# Layer count under a folded staircase: a wrong attempt and its repair

**My first attempt below is wrong.** It lets the lanes of a folded staircase cost no width across the block, and so predicts a capacity that grows without bound with the number of lanes.

## Model and conventions

I take a small embedded three-dimensional flash macro of length $L$ = 200 µm along the word lines and of width $W$. The footprint $LW$ holds the cells and the staircases; peripheral circuits lie outside it. The stack has $N$ word-line layers. A vertical string occupies a plan area $a$ and stores one bit per layer. I count the capacity $C$ in bits, with 1 Mbit = $10^6$ bits.

The macro is divided into blocks, which are parallel strips of the full length $L$. The cell region of a block has a fixed width $B$, including its share of the slit between neighbours. Each block has its own word lines and its own staircases, which lie within its strip. Every layer is contacted at both ends, so a block has $2N$ landings. A landing is a rectangle of length $s$, the tread, and width $w$. Contacts come down from above, so no two landings may overlap in plan view.

I assume $W$ = 60 µm, $B$ = 1.5 µm, $s$ = 1 µm, $w$ = 0.5 µm and $a$ = 0.025 µm². All numerical results belong to this model, in which the staircase is the one limit on stack height. I treat counts as continuous when optimising; every design evaluated below has whole numbers of blocks and steps.

## The attempt (wrong)

With a single lane, which fits because $w<B$, each staircase has length $Ns$ and the cells keep a length $L-2Ns$. There are $W/B$ blocks of $B(L-2Ns)/a$ strings each, so

$$C=\frac{W}{a}\,N\,(L-2Ns). \tag{1}$$

The derivative with respect to $N$ is proportional to $L-4Ns$, so the peak lies at

$$N_1=\frac{L}{4s},\qquad C_1=\frac{WL^2}{8as}. \tag{2}$$

This gives 50 layers and 12.0 Mbit, with the stairs taking half the length.

Next I fold each staircase into $M$ lanes lying side by side. I number the layers $j=0,\dots,N-1$ and put the landing of layer $j$ in lane $j \bmod M$, on step $\lfloor j/M\rfloor$. A staircase then has $N/M$ steps and length $Ns/M$, so $s$ becomes $s/M$. One block stores

$$C_b=\frac{B}{a}\,N\left(L-\frac{2Ns}{M}\right). \tag{3}$$

I keep the number of blocks as it was,

$$n_b=\frac{W}{B}\qquad\text{(wrong as a statement for all } M\text{)}, \tag{4}$$

and multiply:

$$C_{\rm wrong}=\frac{W}{a}\,N\left(L-\frac{2Ns}{M}\right). \tag{5}$$

Completing the square,

$$N\left(L-\frac{2Ns}{M}\right)=\frac{ML^2}{8s}-\frac{2s}{M}\left(N-\frac{ML}{4s}\right)^2, \tag{6}$$

I read off a peak at $N=MN_1$ with capacity $MC_1$. For an assumed $M$ = 5 lanes, my **wrong answer** is that 250 layers give 60.0 Mbit, and that each further lane adds another 12.0 Mbit.

## The symptom

The landing width $w$ is absent from Eq. (5), although every added layer needs two more landings per block on a footprint that does not grow. I therefore add up the areas.

At the claimed peak there are $W/B$ blocks, each with $2N=ML/(2s)$ landings of area $sw$. Together they need

$$A_{\rm land}=\frac{W}{B}\,\frac{ML}{2s}\,sw=\frac{LW}{2}\,\frac{Mw}{B}. \tag{7}$$

The same design gives the stairs half the length, hence an area $LW/2$. The landings exceed that area as soon as $Mw>B$.

For my design they need 10000 µm² and have 6000 µm². Adding the cells, I have placed 16000 µm² of structures on a macro of 12000 µm². Landings would have to overlap, which contradicts the premise that each can be reached from above.

## The faulty line

Equation (3) is sound: folding does shorten the staircase by the factor $M$. The fault is Eq. (4). Folding rearranges the landings and leaves their total area unchanged, since a staircase of length $Ns/M$ and width $Mw$ still covers $Nsw$. I took the gain in length and omitted the cost in width.

By keeping the blocks at pitch $B$, I gave each lane a width $B/M$ = 0.30 µm, where a landing requires 0.5 µm.

## The mended derivation

A strip has to accommodate both its cell region and its staircases. The smallest block pitch is therefore

$$P=\max(B,\,Mw),\qquad n_b=\frac{W}{P}. \tag{8}$$

I define $M_*=B/w$, the number of lanes that fit within the cell width. Multiplying Eq. (3) by the corrected block count gives

$$C=\frac{W}{a}\,\min\!\left(1,\frac{M_*}{M}\right)N\left(L-\frac{2Ns}{M}\right). \tag{9}$$

The new factor does not depend on $N$, so Eq. (6) still locates the peak at fixed $M$. The stairs still take half the length there, but the height of the peak changes:

$$N_{\rm opt}=\frac{ML}{4s},\qquad C_{\max}=C_1\min(M,\,M_*). \tag{10}$$

Up to $M_*$ the lanes use width that the block already has, and replacing $s$ by $s/M$ is the whole effect. Beyond $M_*$ the optimal layer count rises in proportion to $M$ while the number of blocks falls as $1/M$, and the two changes cancel. The capacity thus has a ceiling $C_*$, first reached at $M=M_*$ with $N_*$ layers:

$$N_*=\frac{LB}{4sw},\qquad C_*=\frac{WL^2B}{8asw}. \tag{11}$$

Both depend on the landing through its area $sw$. In my model $M_*$ = 3, $N_*$ = 150 and $C_*$ = 36.0 Mbit.

| Lanes $M$ | $N_{\rm opt}$ | Pitch $P$ (µm) | Blocks $W/P$ | Wrong peak (Mbit) | Mended peak (Mbit) |
|---|---|---|---|---|---|
| 1 | 50 | 1.5 | 40 | 12.0 | 12.0 |
| 2 | 100 | 1.5 | 40 | 24.0 | 24.0 |
| 3 | 150 | 1.5 | 40 | 36.0 | 36.0 |
| 4 | 200 | 2.0 | 30 | 48.0 | 36.0 |
| 5 | 250 | 2.5 | 24 | 60.0 | 36.0 |
| 6 | 300 | 3.0 | 20 | 72.0 | 36.0 |

I repeat the area check for 5 lanes. Landings now cover 50% of the footprint and cells 30%. The remaining 20% consists of empty bands of width $P-B$ between the cell regions, and the budget closes.

## Size of the error

Dividing Eq. (5) by Eq. (9) gives, for any layer count that leaves room for cells,

$$\frac{C_{\rm wrong}}{C}=\max\!\left(1,\frac{Mw}{B}\right). \tag{12}$$

With 5 lanes the macro holds 24 blocks where I had counted 40. Its capacity is 36.0 Mbit against the claimed 60.0 Mbit, an overestimate of 66.7%. The 250-layer design stores no more than the 150-layer design, so 100 of its layers buy nothing.

At the fixed stack height $N=N_*$, the mistake also reverses the trend beyond $M_*$ lanes. I raise the lane count above $M_*$ and write $\rho=M_*/M<1$. The cell length becomes $L(1-\rho/2)$, so

$$\frac{C_{\rm wrong}}{C_*}=2-\rho,\qquad \frac{C}{C_*}=\rho\,(2-\rho)=1-(1-\rho)^2. \tag{13}$$

Going from 3 to 5 lanes, the wrong formula promises a gain of 40%, whereas the macro loses 16% and falls to 30.2 Mbit.

What does another lane buy? I plot the wrong and mended capacities against $M$, treated as continuous, with the footprint, cell width, strings and landings unchanged, both for the optimal layer count and for a stack fixed at $N_*$ = 150 layers. The two formulas agree up to $M_*$ = 3 lanes; beyond that both wrong curves keep rising, whereas the mended capacity stays at 36.0 Mbit if the stack grows with $M$ and falls if it does not.

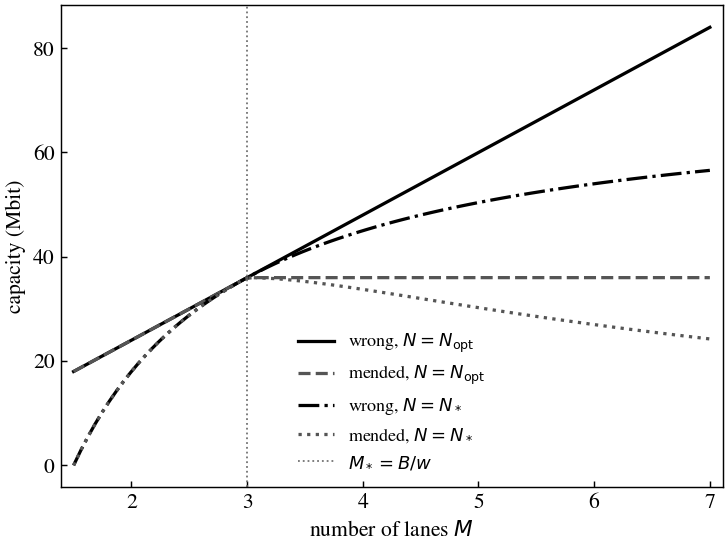

To reach 60.0 Mbit with the same footprint, strings and landings, I would have to give up the fixed cell width and widen it to $Mw$ = 2.5 µm. With $M_*=B/w$ lanes the pitch is $B$, so by Eq. (11) a block at that optimum stores $C_*B/W=L^2B^2/(8asw)$, which is quadratic in $B$ when the lane count rises with $B$. Between two such designs, the larger capacity therefore comes with a block that grows from 0.90 Mbit (3 lanes, original width) to 2.5 Mbit (5 lanes, widened cells).